# Choosing a time step from the energy error

Molecular dynamics moves atoms in finite time steps, and the total energy shows what the step size costs. Here the fastest vibration of a four-atom model cluster is treated as a single harmonic mode and advanced with the velocity Verlet algorithm. The markers are computed steps; the smooth curves run through them. Compare the troughs of the magenta and black curves, which belong to two different steps.

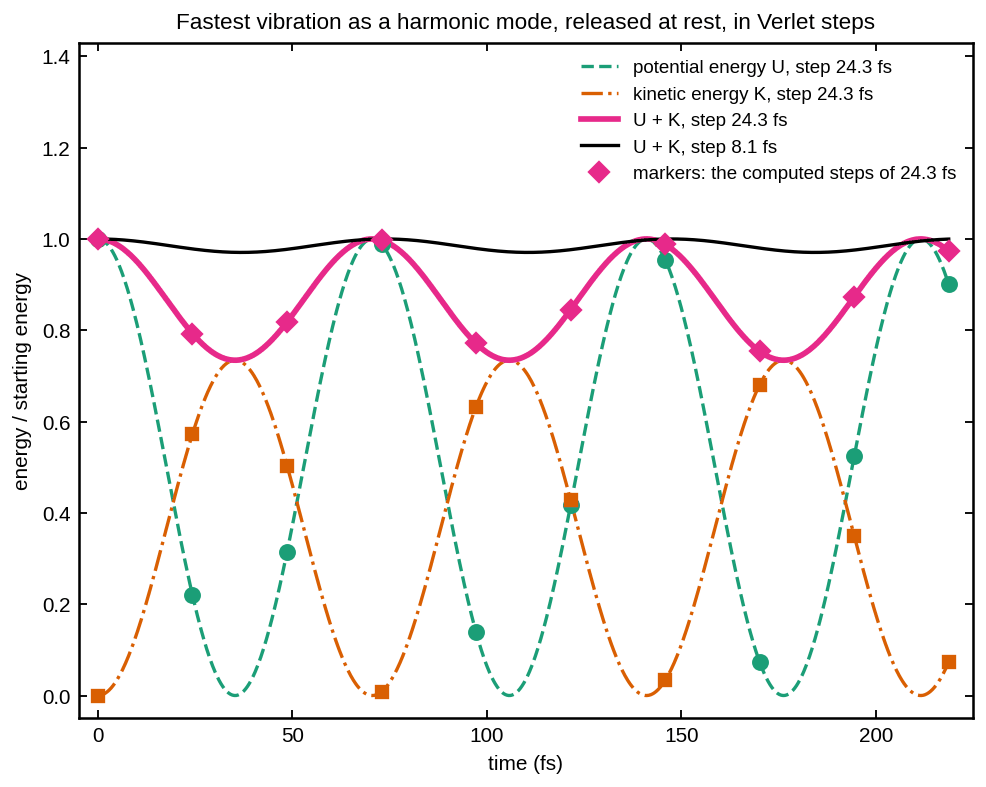

**Question.** The same vibration is run with a step of 16.2 fs. To what value does the smooth curve of $U+K$ fall at its lowest?

- **A.** 0.82
- **B.** 0.85
- **C.** 0.88
- **D.** 0.92

**Answer: C.**

The magenta trough lies about 0.27 below 1, exactly where the orange curve peaks and $U$ is zero. The missing energy is therefore kinetic. Verlet's velocity equals the displacement from the previous step to the next, divided by two steps. This average across a curved path underestimates the peak speed, and the fractional loss in $K$ grows as the square of the step. For 16.2 fs the depth is

$$0.27\times\left(\frac{16.2}{24.3}\right)^2 = 0.12,$$

which gives a minimum of 0.88. The shortfall disappears whenever the motion pauses at a turning point, so it doesn't build up from swing to swing.

**Why the others fail**

- **A** makes the depth proportional to the step. The black trough, at a third of the magenta step, would then lie at 0.91. Check its actual height.
- **B** takes the midpoint of the two troughs, since 16.2 fs is midway between the two steps. Continued to zero step, that straight line would put the "trough" above 1, where the error should vanish.
- **D** uses the cube of the step. That would leave the black curve a dip of only 0.01, much shallower than the one drawn.

Timing: the run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
